# Minimum lamellar pitch of a symmetric diblock melt

**Problem.** A melt of symmetric AB diblock copolymers has Flory–Huggins parameter $\chi$ and statistical segment length $a$. The number $N$ of segments per chain can be chosen freely. Find, by two methods, the pitch of the lamellae formed by the shortest chains that order, and show that lengthening these chains raises the pitch. State what each method assumes.

**Answer.** In mean-field theory order sets in at $\chi N=10.495$ with period $D=3.23\,R_g$, where $R_g$ is the unperturbed radius of gyration. At fixed $\chi$ this gives

$$D_{\min}=4.27\;a\,\chi^{-1/2},\qquad \tfrac12D_{\min}=2.14\;a\,\chi^{-1/2}.$$

## Model and conventions

The melt contains $n$ identical continuous Gaussian chains. The contour variable $s$ runs from 0 to 1; block A occupies $s<1/2$ and block B occupies $s>1/2$. Both kinds of segment have the same volume and the same length $a$, so $R_g^2=Na^2/6$. The number $N$ is treated as continuous, and $\chi>0$ is independent of $N$.

The local volume fractions obey $\phi_A+\phi_B=1$. Free energies are given per chain in units of $k_BT$, and $\Delta f$ is measured from the uniform melt. Angle brackets denote a spatial average. The contact energy per chain is $\chi N\langle\phi_A\phi_B\rangle$, evaluated with the mean volume fractions; this is the mean-field premise.

The lamellar normal is $z$. The pitch $D$ is the full period, one A layer plus one B layer. With $k=2\pi/D$, define

$$x=k^2R_g^2,\qquad E=e^{-x/2},\qquad\text{so that}\qquad D=2\pi a\sqrt{\frac{N}{6x}}. \tag{1}$$

A prime denotes a derivative with respect to $x$.

## A lemma used by both routes

Define

$$h(x)=x-3+4E-E^2,\qquad \Theta(x)=\frac{x^2}{h(x)}. \tag{2}$$

**Claim.** For $x>0$ the function $\Theta$ has a single stationary point, which is its minimum.

Since $h(0)=0$ and $h'=(1-E)^2$, the function $h$ is positive for $x>0$. Put $\psi=xh'-2h$. Differentiation gives

$$\Theta'=-\frac{x\psi}{h^2},\qquad \psi'=E(1-E)\left(1+x-e^{x/2}\right).$$

The last bracket is concave, vanishes at $x=0$ with positive slope, and tends to $-\infty$. It therefore changes sign once. Hence $\psi$ rises from $\psi(0)=0$, passes one maximum, and then falls without bound, approaching $6-x$. It has one positive root $x_*$, at which $\Theta'$ turns from negative to positive. This proves the claim.

The root satisfies $x(1-E)^2=2h$. Solving this equation and inserting it into (2) gives

$$x_*=3.785,\qquad \Theta_*=\frac{2x_*}{(1-E_*)^2}=10.495. \tag{3}$$

A star marks a value taken at $x_*$.

## Route 1: statistics of composition waves

The method is to find the entropy cost of a weak composition wave from the correlations of ideal chains, and then to add the contact energy.

### Step 1. Correlations along one chain

For a Gaussian chain, $z(s)-z(t)$ is a normal variable with zero mean and variance $Na^2|s-t|/3$. With an overbar for the average over ideal chains,

$$\overline{\cos k[z(s)-z(t)]}=e^{-x|s-t|}.$$

Integrating over pairs of points within one block, and over pairs with one point in each block, gives

$$S_{AA}=S_{BB}=2\int_0^{1/2}\!ds\int_0^s\!dt\;e^{-x(s-t)}=\frac{x-2+2E}{x^2},$$

$$S_{AB}=\int_0^{1/2}\!ds\int_{1/2}^1\!dt\;e^{-x(t-s)}=\frac{(1-E)^2}{x^2}.$$

These are the entries of a symmetric $2\times2$ matrix $S$.

### Step 2. Entropy cost of a wave

Write the cosine component of each volume fraction as $A_i\cos kz$, with $i=A,B$. In terms of the chain coordinates,

$$A_i=\frac2n\sum_{\text{chains}}\int_{\text{block }i}\cos kz(s)\,ds .$$

For noninteracting chains this is a sum of $n$ independent terms of zero mean. The product of two cosines is half the cosine of the difference plus half the cosine of the sum, and the second part vanishes on averaging over the position of the chain. The covariance is therefore

$$\overline{A_iA_j}=\frac{4}{n^2}\cdot n\cdot\frac12S_{ij}=\frac2nS_{ij}.$$

By the central limit theorem, for large $n$ the amplitudes have the probability density

$$\mathcal P\propto\exp\Big[-\frac n4\sum_{i,j}A_i\,(S^{-1})_{ij}\,A_j\Big].$$

The entropy cost per chain, to second order in the amplitudes, is minus the exponent divided by $n$. Translational invariance makes waves with different wave vectors uncorrelated, so at this order each can be treated separately.

### Step 3. Incompressibility and contact energy

Incompressibility requires $A_A=-A_B\equiv A$. The vector $(1,-1)$ is an eigenvector of $S$ with eigenvalue

$$S_{AA}-S_{AB}=\frac{x-3+4E-E^2}{x^2}=\frac1{\Theta(x)}.$$

The entropy cost is thus $\tfrac14\cdot2A^2\,\Theta=\tfrac12\Theta A^2$.

For the same wave $\phi_A\phi_B=\tfrac14-A^2\cos^2kz$, so the contact energy changes by $-\tfrac12\chi NA^2$. The sum is

$$\Delta f=\tfrac12\left[\Theta(x)-\chi N\right]A^2. \tag{4}$$

### Step 4. Threshold and pitch

The uniform melt is stable against all weak waves while $\chi N<\Theta(x)$ for every $x$. By the lemma, stability is lost at $\chi N=\Theta_*$. For any $\chi N$ the coefficient in (4) is lowest at $x_*$, and this softest wave has the period

$$D=\frac{2\pi}{\sqrt{x_*}}\,R_g=3.23\,R_g=1.32\;a\sqrt N. \tag{5}$$

This period increases with $N$, and instability requires $N\ge N_c=\Theta_*/\chi$. The smallest period is therefore reached at $N_c$. Inserting $N_c$ into (5) and using (3),

$$\boxed{D_{\min}=2\pi\sqrt{\frac{\Theta_*}{6x_*}}\;\frac{a}{\sqrt\chi}=\frac{2\pi}{\sqrt3\,(1-E_*)}\,\frac{a}{\sqrt\chi}=4.27\,\frac{a}{\sqrt\chi}} \tag{6}$$

## Route 2: periodic solutions of the self-consistent field equations

The method is to solve the diffusion equation for a chain in a periodic field, construct the ordered state, and minimise its free energy with respect to the period.

### Step 1. Fields and free energy

Let a contour element $ds$ of block $i$ have the energy $W_i(z)\,ds$. Self-consistency requires

$$W_A=\chi N\phi_B+\xi,\qquad W_B=\chi N\phi_A+\xi,$$

where the pressure field $\xi(z)$ enforces incompressibility. Write $W_A=P+W$ and $W_B=P-W$. A constant added to $P$ changes no density, so we choose $\langle P\rangle=0$. With $m=\phi_A-\phi_B$, the difference of the two equations is $W=-\chi Nm/2$.

Let $Q$ be the partition function of one chain in these fields, divided by its value in zero field. The densities follow from

$$\delta\ln Q=-\langle\phi_A\,\delta W_A+\phi_B\,\delta W_B\rangle .$$

The free energy per chain is that of a chain in the fields, less its field energy, plus the contact energy:

$$-\ln Q-\langle P+Wm\rangle+\tfrac14\chi N\left(1-\langle m^2\rangle\right).$$

Substituting $m=-2W/\chi N$ and subtracting the uniform value $\chi N/4$ leaves

$$\Delta f=\frac{\langle W^2\rangle}{\chi N}-\ln Q. \tag{7}$$

Stationarity of (7) with respect to $W$ returns $W=-\chi Nm/2$. Stationarity with respect to $P$ makes $\phi_A+\phi_B$ uniform. The self-consistent states are therefore the stationary points of (7).

### Step 2. The diffusion equation

We seek lamellae that are even in $z$ and in which a shift by $D/2$ exchanges A and B. Then $W$ contains odd harmonics and $P$ contains even harmonics. Near threshold, write

$$W=x\omega\cos kz,\qquad P=x\rho\cos2kz,$$

with $\omega$ small and $\rho$ of order $\omega^2$. The third harmonic of $W$ is generated at order $\omega^3$ and enters $\Delta f$ at order $\omega^6$. We keep $\Delta f$ through order $\omega^4$.

Let $q(z,s)$ be the statistical weight of a piece of block A that starts at the free end and reaches $z$ at contour position $s$. By the Feynman–Kac formula,

$$\frac{\partial q}{\partial s}=R_g^2\frac{\partial^2q}{\partial z^2}-(P+W)\,q,\qquad q(z,0)=1.$$

The weight of block B is the same function shifted by $D/2$. Expand $q=\sum_jc_j(s)\cos jkz$ and join the two blocks at the junction:

$$Q=\left\langle q\left(z,\tfrac12\right)q\left(z+\tfrac D2,\tfrac12\right)\right\rangle=c_0^2-\tfrac12c_1^2+\tfrac12c_2^2-\dots \tag{8}$$

The coefficient $c_j$ is of order $\omega^j$, so $c_0$, $c_1$ and $c_2$ determine $Q$ through fourth order. Put $\tau=xs$ and let a dot denote $d/d\tau$. Projection on the three harmonics gives, to the order needed,

$$\dot c_0=-\tfrac12\omega c_1-\tfrac12\rho c_2,$$

$$\dot c_1=-c_1-\omega c_0-\tfrac12\omega c_2-\tfrac12\rho c_1,$$

$$\dot c_2=-4c_2-\tfrac12\omega c_1-\rho c_0 .$$

### Step 3. Solution order by order

Insert

$$c_0=1+\omega^2\alpha_0+\omega^4\alpha_4-\omega^2\rho\,\beta_4+\rho^2\gamma_4,$$

$$c_1=-\omega\alpha_1-\omega^3\alpha_3+\omega\rho\,\beta_3,\qquad c_2=\omega^2\alpha_2-\rho\,\beta_2 .$$

All nine functions vanish at $\tau=0$. With $\eta=e^{-\tau}$, their equations can be solved in the following sequence.

| Equation | Solution |
|---|---|
| $\dot\alpha_1+\alpha_1=1$ | $\alpha_1=1-\eta$ |
| $2\dot\alpha_0=\alpha_1$ | $2\alpha_0=\tau-1+\eta$ |
| $\dot\alpha_2+4\alpha_2=\alpha_1/2$ | $\alpha_2=\frac18-\frac16\eta+\frac1{24}\eta^4$ |
| $\dot\beta_2+4\beta_2=1$ | $\beta_2=\frac14(1-\eta^4)$ |
| $\dot\alpha_3+\alpha_3=\alpha_0+\alpha_2/2$ | $\alpha_3=\frac12\tau-\frac{15}{16}+\left(\frac{17}{18}+\frac5{12}\tau\right)\eta-\frac1{144}\eta^4$ |
| $\dot\beta_3+\beta_3=(\alpha_1+\beta_2)/2$ | $\beta_3=\frac58-\left(\frac23+\frac12\tau\right)\eta+\frac1{24}\eta^4$ |
| $2\dot\alpha_4=\alpha_3$ | $2\alpha_4=\frac14\tau^2-\frac{15}{16}\tau+\frac{87}{64}-\left(\frac{49}{36}+\frac5{12}\tau\right)\eta+\frac1{576}\eta^4$ |
| $2\dot\beta_4=\beta_3+\alpha_2$ | $2\beta_4=\frac34\tau-\frac{21}{16}+\left(\frac43+\frac12\tau\right)\eta-\frac1{48}\eta^4$ |
| $2\dot\gamma_4=\beta_2$ | $2\gamma_4=\frac14\tau-\frac1{16}(1-\eta^4)$ |

At the junction $\tau=x/2$ and $\eta=E$. The coefficient of $\omega^2$ in (8) is

$$2\alpha_0-\tfrac12\alpha_1^2=\tfrac12\left(x-3+4E-E^2\right)=\tfrac12h .$$

The function $h$ of the lemma has thus appeared without use of the matrix $S$. Collecting the remaining terms and expanding the logarithm,

$$\ln Q=\tfrac12h\,\omega^2+M\rho^2-L\,\omega^2\rho-K\omega^4, \tag{9}$$

where

$$M=2\gamma_4+\tfrac12\beta_2^2,\qquad L=2\beta_4-\alpha_1\beta_3+\alpha_2\beta_2,$$

$$K=\tfrac18h^2-2\alpha_4-\alpha_0^2+\alpha_1\alpha_3-\tfrac12\alpha_2^2 .$$

All three are explicit functions of $x$ through the table.

### Step 4. The ordered state

Since $\langle W^2\rangle=x^2\omega^2/2=h\Theta\omega^2/2$, equations (7) and (9) give

$$\Delta f=\frac h2\left(\frac{\Theta}{\chi N}-1\right)\omega^2-M\rho^2+L\,\omega^2\rho+K\omega^4 .$$

Stationarity in $\rho$ fixes $\rho=L\omega^2/(2M)$, which is of the order supposed in Step 2. Then

$$\Delta f=\frac h2\left(\frac{\Theta}{\chi N}-1\right)\omega^2+U\omega^4,\qquad U=K+\frac{L^2}{4M}.$$

Evaluation at $x_*$ gives $U_*=0.0414$, which is positive. For $x$ near $x_*$, a weak lamellar solution therefore exists when $\chi N>\Theta(x)$, with

$$\omega^2=\frac{h}{4U}\left(1-\frac{\Theta}{\chi N}\right),\qquad \Delta f=-B\left(1-\frac{\Theta}{\chi N}\right)^2,\qquad B=\frac{h^2}{16U}. \tag{10}$$

Its free energy lies below that of the uniform melt. As $\chi N$ decreases to $\Theta_*$, the interval of allowed $x$ shrinks to the point $x_*$ and the amplitude goes continuously to zero. The lamellar branch thus ends at $N_c=\Theta_*/\chi$, where (1) and (3) give

$$\boxed{D(N_c)=2\pi a\sqrt{\frac{\Theta_*}{6x_*\chi}}=4.27\,\frac{a}{\sqrt\chi}} \tag{11}$$

in agreement with (6).

### Step 5. The end of the branch is a minimum of the pitch

Keep $\chi$ fixed and put $N=N_c(1+\varepsilon)$ with small positive $\varepsilon$. The equilibrium period minimises $\Delta f$ in (10). Setting the logarithmic derivative with respect to $x$ to zero gives

$$\frac{B'}{B}\,(\chi N-\Theta)=2\Theta'.$$

To first order, $\chi N-\Theta=\Theta_*\varepsilon$ and $\Theta'=\Theta_*''(x-x_*)$. Hence

$$x-x_*=\frac{\Theta_*B_*'}{2\Theta_*''B_*}\,\varepsilon .$$

The omitted terms of order $\omega^6$ change $\partial\Delta f/\partial x$ at order $\varepsilon^3$, while the terms kept are of order $\varepsilon^2$, so they do not alter this coefficient. By (1), $D\propto\sqrt{N/x}$, and therefore

$$D=D_{\min}\left[1+\mu\varepsilon+O(\varepsilon^2)\right],\qquad \mu=\frac12-\frac{\Theta_*B_*'}{4x_*\Theta_*''B_*}. \tag{12}$$

The explicit functions give $B_*=2.81$, $B_*'/B_*=-0.341$ and $\Theta_*''/\Theta_*=0.0458$, so that $\mu=0.992$. The term $1/2$ comes from the growth of $R_g$ with $N$. The second term is also positive and describes the growth of $D/R_g$. The equilibrium pitch thus rises as the chains are lengthened beyond $N_c$.

The composition profile is $\phi_A-\tfrac12=-W/\chi N$. With (10), its amplitude obeys, to first order in $\varepsilon$,

$$A^2=\frac{x^2\omega^2}{(\chi N)^2}=\frac{4B_*}{\Theta_*}\,\varepsilon=1.07\,\varepsilon . \tag{13}$$

The pitch $D_{\min}$ is consequently a limiting value, approached as the composition contrast vanishes.

## Numerical example

Take a model of a silicon-containing styrenic block joined to polylactide, with the assumed parameters $\chi=0.4$ and $a=0.7$ nm for both blocks. The following values belong to this model.

| Quantity | Value |
|---|---|
| Threshold chain length $N_c$ | 26.2 |
| Radius of gyration at threshold | 1.46 nm |
| Minimum pitch $D_{\min}$ | 4.73 nm |
| Minimum half-pitch | 2.36 nm |

For $\varepsilon=0.05$, the leading-order results (12) and (13) give a pitch of 4.96 nm and an amplitude $A=0.23$. Lowering the limiting half-pitch to 2 nm at the same $a$ requires $\chi=0.559$, by inversion of (6).

The minimum of the free energy moves to longer periods as the chains are lengthened, as the curves of (10) against $D$ show for three values of $\varepsilon$ at $\chi=0.4$ and $a=0.7$ nm. Weak lamellae exist wherever $\Delta f<0$, including periods below $D_{\min}$, but the equilibrium pitch at the bottom of each well lies above $D_{\min}$. As $\varepsilon$ decreases, the well becomes shallower and narrower and closes on $D_{\min}=4.73$ nm.

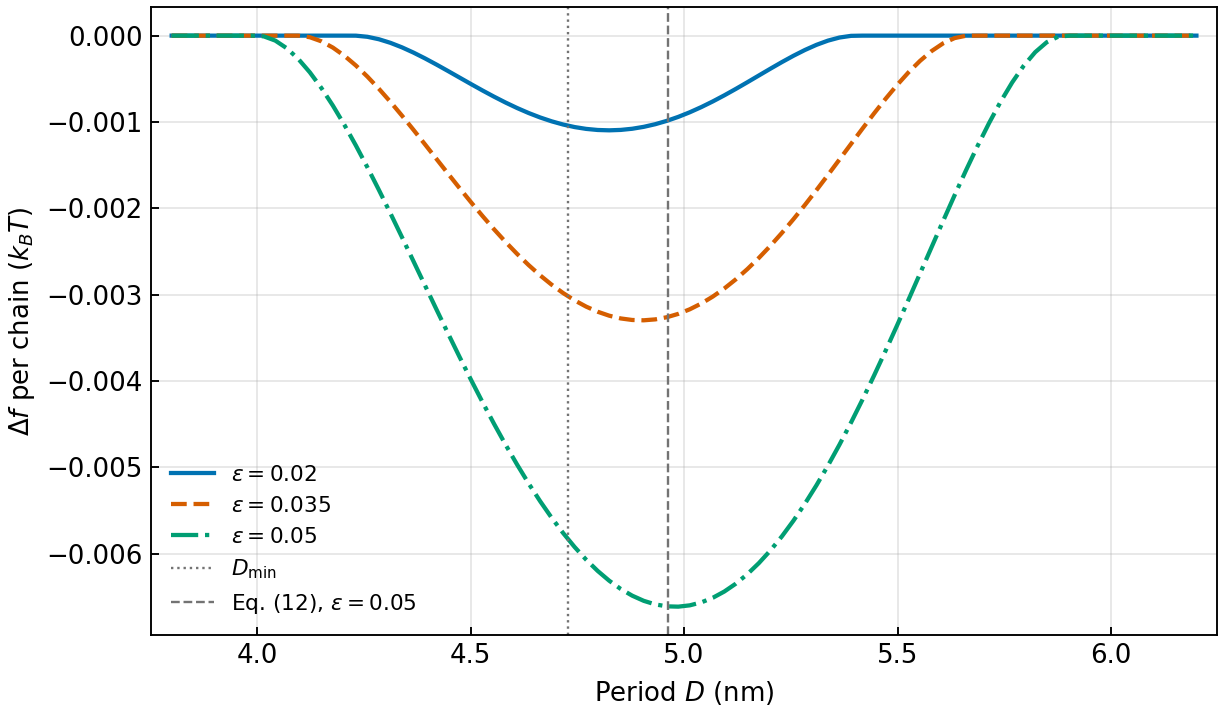

The result does not depend on how a segment is defined, provided $a$ and $\chi$ refer to the same segment. Grouping $r$ segments into one, at fixed $R_g$ and fixed contact energy, sends $N\to N/r$, $a^2\to ra^2$ and $\chi\to r\chi$. The ratio $a/\sqrt\chi$ is unchanged.

## What each route assumes

**Both routes** use the same physical model, so their agreement checks the calculation within that model. Its premises are:

- The chains are monodisperse, continuous and Gaussian, with blocks of equal volume and equal segment length.
- The melt is incompressible, and the contact energy is local, with a single $\chi$ independent of $N$.
- The contact energy is evaluated in the mean field.
- The melt is unbounded, so no surface or template constrains the period.
- No ordered state of finite amplitude has a lower free energy than the uniform melt for $\chi N<\Theta_*$.

**Route 1** adds the following:

- The number of chains is large, and the free energy is kept to second order in the wave amplitude.
- The pitch is identified with the wavelength of the softest wave.
- Order is taken to appear continuously at the stability limit. The quadratic form (4) determines neither the amplitude nor its effect on the period.

**Route 2** replaces these by the following:

- The ordered state is one-dimensional and even in $z$, and a shift by half a period exchanges A and B.
- The fields are weak enough for an expansion through fourth order, which means $\varepsilon\ll1$.
- The pitch is the period that minimises the free energy per chain.

From these premises Route 2 derives the continuous onset, through $U_*>0$, and the rise of the equilibrium pitch above threshold, through $\mu>0$. Both routes give $D_{\min}=4.27\,a/\sqrt\chi$ as the pitch at the onset of order, and Route 2 shows that it is the lower limit of the pitch on the weakly segregated branch. Reading it as a bound for all $N$ adds the premise that the equilibrium period keeps increasing with $N$ beyond the range of the expansion.